\section*{The cubic harmonic about a threefold axis: a wrong coefficient}

The attempt below is wrong: it keeps the fourfold coefficient $\sqrt{5/14}$ on a threefold axis.

We model low-spin Fe$^{2+}$ in pyrite, FeS$_2$, by an assumed ideal octahedron, with ligands on the local $x,y,z$ axes and six electrons in pure $t_{2g}$ orbitals sharing one radial function. Let $C_{kq}=\sqrt{4\pi/(2k+1)}\,Y_{kq}$, with Condon--Shortley phases. On the unit sphere, with polar axis $z$,
\begin{equation}
K=x^4+y^4+z^4-\frac35=\frac25\Big[C_{40}+\sqrt{\tfrac{5}{14}}\,(C_{44}+C_{4,-4})\Big].
\label{eq:four}
\end{equation}
The normalized $t_{2g}$ functions are $\sqrt{15/4\pi}\,xy$ and its cyclic partners, and all five $d$ densities sum to $5/4\pi$. Since $2(x^2y^2+y^2z^2+z^2x^2)=\frac25-K$, the summed densities are
\begin{equation}
\rho_{t_{2g}}=\frac{3}{4\pi}-\frac{15}{8\pi}K,\qquad
\rho_{e_g}=\frac{2}{4\pi}+\frac{15}{8\pi}K.
\end{equation}
The $t_{2g}^6$ shell holds $n=2\rho_{t_{2g}}$ electrons per steradian. We seek $n$ in the threefold frame
\begin{equation}
\mathbf e_X=\frac{(1,1,-2)}{\sqrt6},\quad
\mathbf e_Y=\frac{(-1,1,0)}{\sqrt2},\quad
\mathbf e_Z=\frac{(1,1,1)}{\sqrt3},
\label{eq:frame}
\end{equation}
with polar angles $\Theta,\Phi$, and write $c=\cos\Theta$, $s=\sin\Theta$. Primed harmonics take these angles.

\subsection*{The wrong attempt}

Rotation preserves the rank. Threefold symmetry admits $q=0,\pm3$, and the mirror $x\leftrightarrow y$, which reverses $\Phi$, leaves two functions:
\begin{equation}
C'_{40}=P_4(c)=\frac{35c^4-30c^2+3}{8},\qquad
C'_{43}-C'_{4,-3}=-\frac{\sqrt{35}}{2}\,cs^3\cos3\Phi.
\end{equation}
The value $K=-4/15$ at the pole fixes the prefactor. The maximum of $K$ on the $z$ bond, at $c=1/\sqrt3$, $\Phi=\pi$, fixes the relative sign. Borrowing the remaining coefficient from Eq.~\eqref{eq:four} gives
\begin{equation}
K_{\rm w}=-\frac{4}{15}\Big[C'_{40}-\sqrt{\tfrac{5}{14}}\,(C'_{43}-C'_{4,-3})\Big]\qquad\text{(wrong)},
\label{eq:wrong}
\end{equation}
\begin{equation}
n_{\rm w}=\frac{3}{2\pi}+\frac{P_4(c)}{\pi}+\frac{5\sqrt2}{4\pi}\,cs^3\cos3\Phi\qquad\text{(wrong)}.
\end{equation}

\subsection*{The symptom}

Although $n_{\rm w}$ integrates to six electrons, it fails along the bonds. The functions $xy$, $yz$ and $zx$ all vanish on the $z$ axis. There $P_4=-7/18$ and $cs^3\cos3\Phi=-2\sqrt2/9$, so $n_{\rm w}=5/(9\pi)$ instead of zero.

\subsection*{The faulty line}

Equation~\eqref{eq:wrong} treats $\sqrt{5/14}$ as a property of the octahedron, but a rotation mixes the components $q$. The mixing is unitary and conserves the sum of the squared moduli of the coefficients. In Eq.~\eqref{eq:wrong} that sum is $4/9$ of its value in Eq.~\eqref{eq:four}.

\subsection*{The mended derivation}

By Eq.~\eqref{eq:frame}, the coordinates $x,y,z$ equal
\begin{equation}
\frac{c}{\sqrt3}+\sqrt{\frac23}\,s\cos(\Phi+\delta),\qquad \delta=\frac\pi3,\ -\frac\pi3,\ \pi,
\end{equation}
respectively. The first to fourth powers of the three cosines sum to $0$, $\frac32$, $-\frac34\cos3\Phi$ and $\frac98$. The binomial theorem then gives
\begin{equation}
K=\frac{c^4}{3}+2c^2s^2+\frac{s^4}{2}-\frac35-\frac{2\sqrt2}{3}\,cs^3\cos3\Phi.
\end{equation}
The terms independent of $\Phi$ add up to $-\frac{4}{15}P_4(c)$, so
\begin{equation}
K=-\frac{4}{15}\Big[C'_{40}-\sqrt{\tfrac{10}{7}}\,(C'_{43}-C'_{4,-3})\Big],
\end{equation}
\begin{equation}
n=\frac{3}{2\pi}+\frac{P_4(c)}{\pi}+\frac{5\sqrt2}{2\pi}\,cs^3\cos3\Phi.
\end{equation}
This density vanishes on the bonds, and the sum of squares is restored: $(\frac{4}{15})^2(1+\frac{20}{7})=(\frac25)^2(1+\frac57)$.

\subsection*{The size of the error}

Since $\sqrt{5/14}=\frac12\sqrt{10/7}$, the slip halves the threefold modulation:
\begin{equation}
n_{\rm w}-n=-\frac{5\sqrt2}{4\pi}\,cs^3\cos3\Phi.
\end{equation}
In the model of the pyrite site it puts 0.177 electrons per steradian into the nodes along the bonds, 37.0\,\% of the spherical mean $3/(2\pi)$. The correct density has eight equal maxima of $5/(2\pi)=0.796$ electrons per steradian along the body diagonals. On the six off the polar axis, equivalent to $c=1/3$, $\Phi=0$, the attempt gives 0.639, which is 19.8\,\% too low. The number of electrons misplaced in angle is
\begin{equation}
\frac12\int|n_{\rm w}-n|\,d\Omega
=\frac{5\sqrt2}{8\pi}\int_0^\pi|c|\,s^4\,d\Theta\int_0^{2\pi}|\cos3\Phi|\,d\Phi
=\frac{5\sqrt2}{8\pi}\cdot\frac25\cdot4=\frac{\sqrt2}{\pi},
\end{equation}
that is, 0.450 electrons per iron ion, or 7.50\,\% of the $t_{2g}^6$ shell.

The node of $n$ on the $-z$ bond, at $\Theta=125.3^\circ$, is partly filled in $n_{\rm w}$, as the plot of both densities along the meridian $\Phi=0$ shows. The attempt also lowers the maximum on the body diagonal at $\Theta=70.5^\circ$, which should be as high as those at the poles. The curves agree at the poles and on the equator, where $cs^3$ vanishes, so a check there cannot reveal the wrong coefficient.

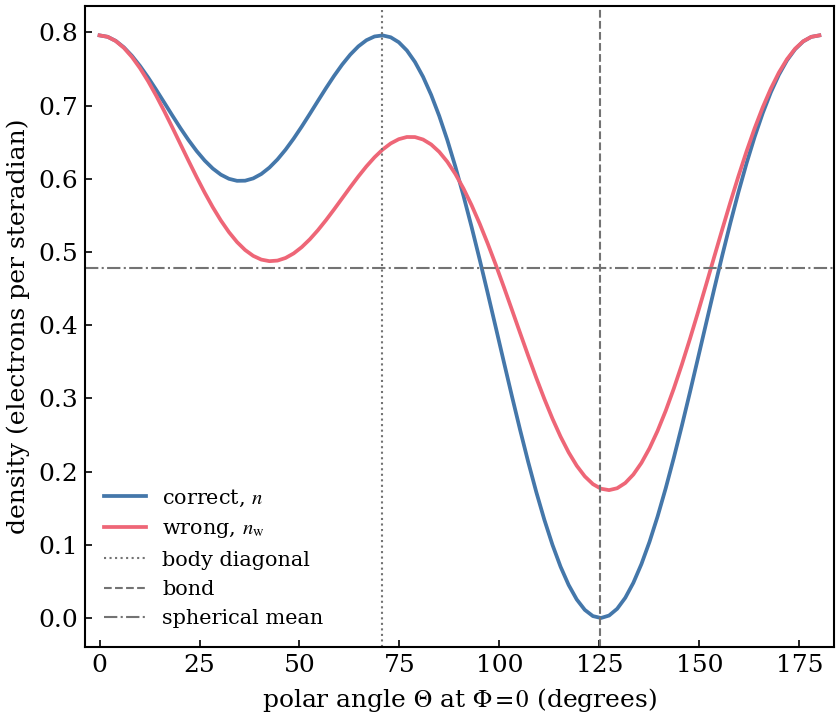

